# Fastest cristobalite growth: what a constant melting enthalpy hides

**The result under comment.** A flat cristobalite front advances into undercooled silica at the velocity

$$u=u_0\,e^{-Q/kT}\left[1-\exp\!\left(-\frac{H}{k}\left(\frac1T-\frac1{T_m}\right)\right)\right],\qquad T<T_m .$$

With constant $u_0$, $Q$ and $H$ it is fastest at the temperature $T_0$ given by

$$\frac1{T_0}=\frac1{T_m}+\frac kH\ln\!\left(1+\frac HQ\right).$$

Here $T$ is the absolute temperature, $k$ the Boltzmann constant and $T_m$ the melting temperature at the given pressure. $H>0$ is the enthalpy taken up when one SiO₂ unit melts at $T_m$, and $Q>0$ is the activation energy for one unit to pass from melt to crystal. The comments below keep $u_0$ and $Q$ constant and drop the constancy of the melting enthalpy. The maximum then moves from $T_0$ to $T^*$.

**At the square bracket: the first place where constancy enters.** Units join the crystal at a rate proportional to $e^{-Q/kT}$. Let $\Delta\mu=\mu_{\text{melt}}-\mu_{\text{crystal}}$ per unit, and $g=\Delta\mu/kT$. By detailed balance the return rate is smaller than the joining rate by the factor $e^{-g}$, so that

$$u=u_0\,e^{-Q/kT}\left(1-e^{-g}\right).$$

This step leaves the temperature dependence of the melting enthalpy open. If the melt stays in internal equilibrium, the Gibbs–Helmholtz relation at constant pressure and composition reads

$$\frac{d(\Delta\mu/T)}{d(1/T)}=\Delta H(T).$$

Both phases have the same chemical potential at $T_m$, hence $g(T_m)=0$ and

$$g(T)=\frac1k\int_{1/T_m}^{1/T}\Delta H\;d(1/T').$$

Taking $\Delta H=H$ out of the integral produces the exponent in the square bracket. That is the first use of the assumption.

**At "set the derivative to zero": the second place.** Take $x=1/T$ as the variable. It is a monotonic function of $T$, so a maximum in $x$ is a maximum in $T$. Since $dg/dx=\Delta H/k$,

$$\frac{d\ln u}{dx}=-\frac Qk+\frac{\Delta H(T)/k}{e^{g}-1}.$$

The slope vanishes when

$$e^{g(T^*)}=1+\frac{\Delta H(T^*)}{Q}.$$

The enthalpy thus appears twice: accumulated from $T_m$ down to $T^*$ on the left, and taken at $T^*$ itself on the right. With $\Delta H=H$ in both places the logarithm of this condition is the formula for $T_0$. For $H\ll Q$ the logarithm $\ln(1+H/Q)$ tends to $H/Q$, and $1/T_0$ tends to $1/T_m+k/Q$.

**Dropping the assumption.** Let $c$ be the heat capacity of the melt minus that of the crystal, per SiO₂ unit at constant pressure, and let $c$ be constant over the temperatures considered. Kirchhoff's law gives

$$\Delta H(T)=H-c\,(T_m-T).$$

For $c>0$ the melting enthalpy shrinks on cooling. With $r=T_m/T$ the integral for $g$ becomes

$$g=\frac{H}{kT_m}(r-1)-\frac ck\,\bigl(r-1-\ln r\bigr).$$

The last bracket is positive for $r>1$, so a positive $c$ weakens the driving force at every temperature below $T_m$.

**Is there still one maximum?** Take $c>0$ and start in the range where $\Delta H(T)>0$. As $x$ grows, $\Delta H$ falls and $e^g-1$ rises, so the slope of $\ln u$ falls steadily. Next to $T_m$ the slope is unboundedly large and positive, because $g$ tends to zero. At the cold end of the range it tends to $-Q/k$, because either $\Delta H$ goes to zero there or $g$ grows without bound. The slope therefore changes sign once, from positive to negative in $x$. At still lower temperatures, where $\Delta H\le0$, the slope stays negative as long as $g>0$. The growing front has one velocity maximum.

**The first correction.** Write

$$\frac1{T^*}=\frac1{T_0}+\delta,\qquad r_0=\frac{T_m}{T_0},$$

and keep terms of first order in $c$, with $\delta$ itself of that order. Take the logarithm of the maximum condition. Its left side becomes

$$g(T^*)=\ln\!\left(1+\frac HQ\right)+\frac Hk\,\delta-\frac ck\,(r_0-1-\ln r_0),$$

and its right side becomes

$$\ln\!\left(1+\frac{\Delta H}{Q}\right)=\ln\!\left(1+\frac HQ\right)-\frac{c\,(T_m-T_0)}{Q+H}.$$

The leading logarithms cancel. What remains is

$$\boxed{\;\delta=\frac cH\left[\,r_0-1-\ln r_0-\frac{k\,(T_m-T_0)}{Q+H}\right],\qquad T^*-T_0\simeq-T_0^2\,\delta\;}$$

The second relation is the first-order change of $T=1/x$.

**Why the two terms oppose each other.** The part $r_0-1-\ln r_0$ comes from the accumulated enthalpy. A weaker driving force needs a deeper undercooling to reach a given $g$, which pushes the maximum down in temperature. The other part comes from the local enthalpy. With a smaller $\Delta H$ at the maximum, further cooling adds less driving force, so the slowing of the jumps wins earlier. This pushes the maximum up.

The limit $H\ll Q$ settles the balance. Put $\tau=kT_m/Q$, so that $r_0\to1+\tau$. The boxed result becomes

$$\delta\to-\frac cH\left[\ln(1+\tau)-\frac{\tau}{1+\tau}\right].$$

The bracket is positive for $\tau>0$, since $\ln(1+\tau)$ is the integral of $1/(1+s)$ from $0$ to $\tau$, and the integrand exceeds its end value $1/(1+\tau)$ before the end. For $c>0$ the maximum therefore moves up, towards $T_m$. For small $\tau$ the accumulated part is $\tau^2/2$ and the local part is $\tau^2$, twice as large. Their difference gives

$$\delta\to-\frac{c}{2H}\left(\frac{kT_m}{Q}\right)^{2}.$$

Replacing $H$ by a smaller constant in the formula for $T_0$ misses this shift: in the limit $H\ll Q$ the enthalpy drops out of that formula. The shift comes from the variation of $\Delta H$ with temperature.

**The same shift as an added activation energy.** Let $y=1/T-1/T_m$. For $H\ll Q$ the factor $1-e^{-g}$ near the maximum reduces to $g$, and for small $T_m y$

$$g\simeq\frac{H}{k}\,y\left(1-\frac{cT_m^2}{2H}\,y\right).$$

To first order in $c$ the logarithm of the last bracket is $-cT_m^2y/2H$. It is linear in $y$, exactly like the Arrhenius term $-Qy/k$. The falling enthalpy thus acts on the position of the maximum as an addition to $Q$:

$$Q\;\to\;Q+Q_c,\qquad Q_c=\frac{c\,kT_m^2}{2H}.$$

Expanding $y=k/(Q+Q_c)$ to first order in $Q_c$ returns the small-$\tau$ form of $\delta$.

**Hydroxyl-rich silica: the model.** Let hydroxyl enter through a lowered $Q$ alone, with its concentration at the front fixed and with $T_m$, $H$ and $c$ unchanged. The assumed parameters are $T_m=$ 2000 K, $H=$ 0.1 eV per SiO₂ unit and $c/k=$ 1. The assumed activation energy is 3 eV for the hydroxyl-rich melt and 5 eV for a hydroxyl-poor melt used as comparison. The numbers below belong to this model.

| Quantity | Hydroxyl-rich | Hydroxyl-poor |
|---|---:|---:|
| $Q$ (eV) | 3 | 5 |
| $T_0$, constant enthalpy (K) | 1893.0 | 1934.0 |
| Undercooling $T_m-T_0$ (K) | 107.0 | 66.0 |
| First correction $-T_0^2\delta$ (K) | 4.43 | 1.76 |
| $T^*-T_0$ from the full condition (K) | 4.47 | 1.77 |
| First correction / undercooling (%) | 4.1 | 2.7 |

The fifth row solves the maximum condition with the complete $g$, without expanding in $c$. In the hydroxyl-rich model the first correction raises the temperature of fastest growth by 4.4 K.

**Reading the size.** At $T_0$ the hydroxyl-rich model has lost the fraction $c(T_m-T_0)/H$ of its melting enthalpy, which is 9.2 %. In the limit of small $H/Q$ and small $\tau$, the relative decrease of $1/T^*-1/T_m$ is half this fraction. The boxed formula gives a decrease of 4.4 % for the model. The equivalent added activation energy is $Q_c=$ 0.15 eV, to be set against $Q=$ 3 eV.

Lowering $Q$ makes the assumption matter more. In the same limit the undercooling grows as $1/Q$ and $\delta$ as $1/Q^2$, so their ratio grows as $1/Q$. The table shows the same direction: both the shift in kelvin and its share of the undercooling are larger in the hydroxyl-rich column.

The upward shift from the local enthalpy exceeds the downward shift from the accumulated enthalpy at every $Q$ shown, and their sum shrinks as $Q$ grows. The curves give the two parts of the first correction $-T_0^2\delta$ and their sum against $Q$, with $T_m=$ 2000 K, $H=$ 0.1 eV and $c/k=$ 1 held fixed.

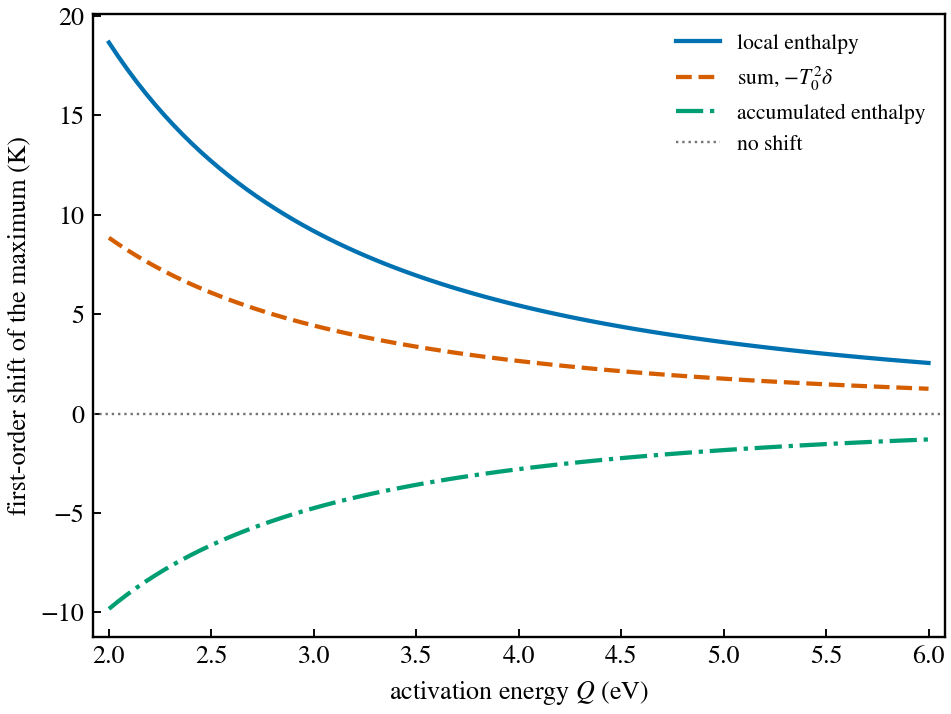

**The height of the maximum.** At a fixed temperature a small change $\delta g$ changes $\ln u$ by $\delta g/(e^g-1)$. At $T_0$ the constant-enthalpy condition gives $e^g-1=H/Q$. The displacement of the maximum adds nothing in first order, because $\ln u$ is stationary there. Hence

$$\delta\ln u_{\max}=-\frac ck\,\frac QH\,\bigl(r_0-1-\ln r_0\bigr).$$

For the hydroxyl-rich model this is −0.046. The peak becomes lower while it moves to a higher temperature. In the limit of small $H/Q$ and small $\tau$ the expression tends to $-Q_c/Q$.

**If another heat capacity difference is chosen.** The first corrections to position and height are proportional to $c$. At fixed $T_m$, $H$ and $Q$, doubling $c$ doubles both, and a negative $c$ reverses both signs. With $c=0$ the constant-enthalpy result returns.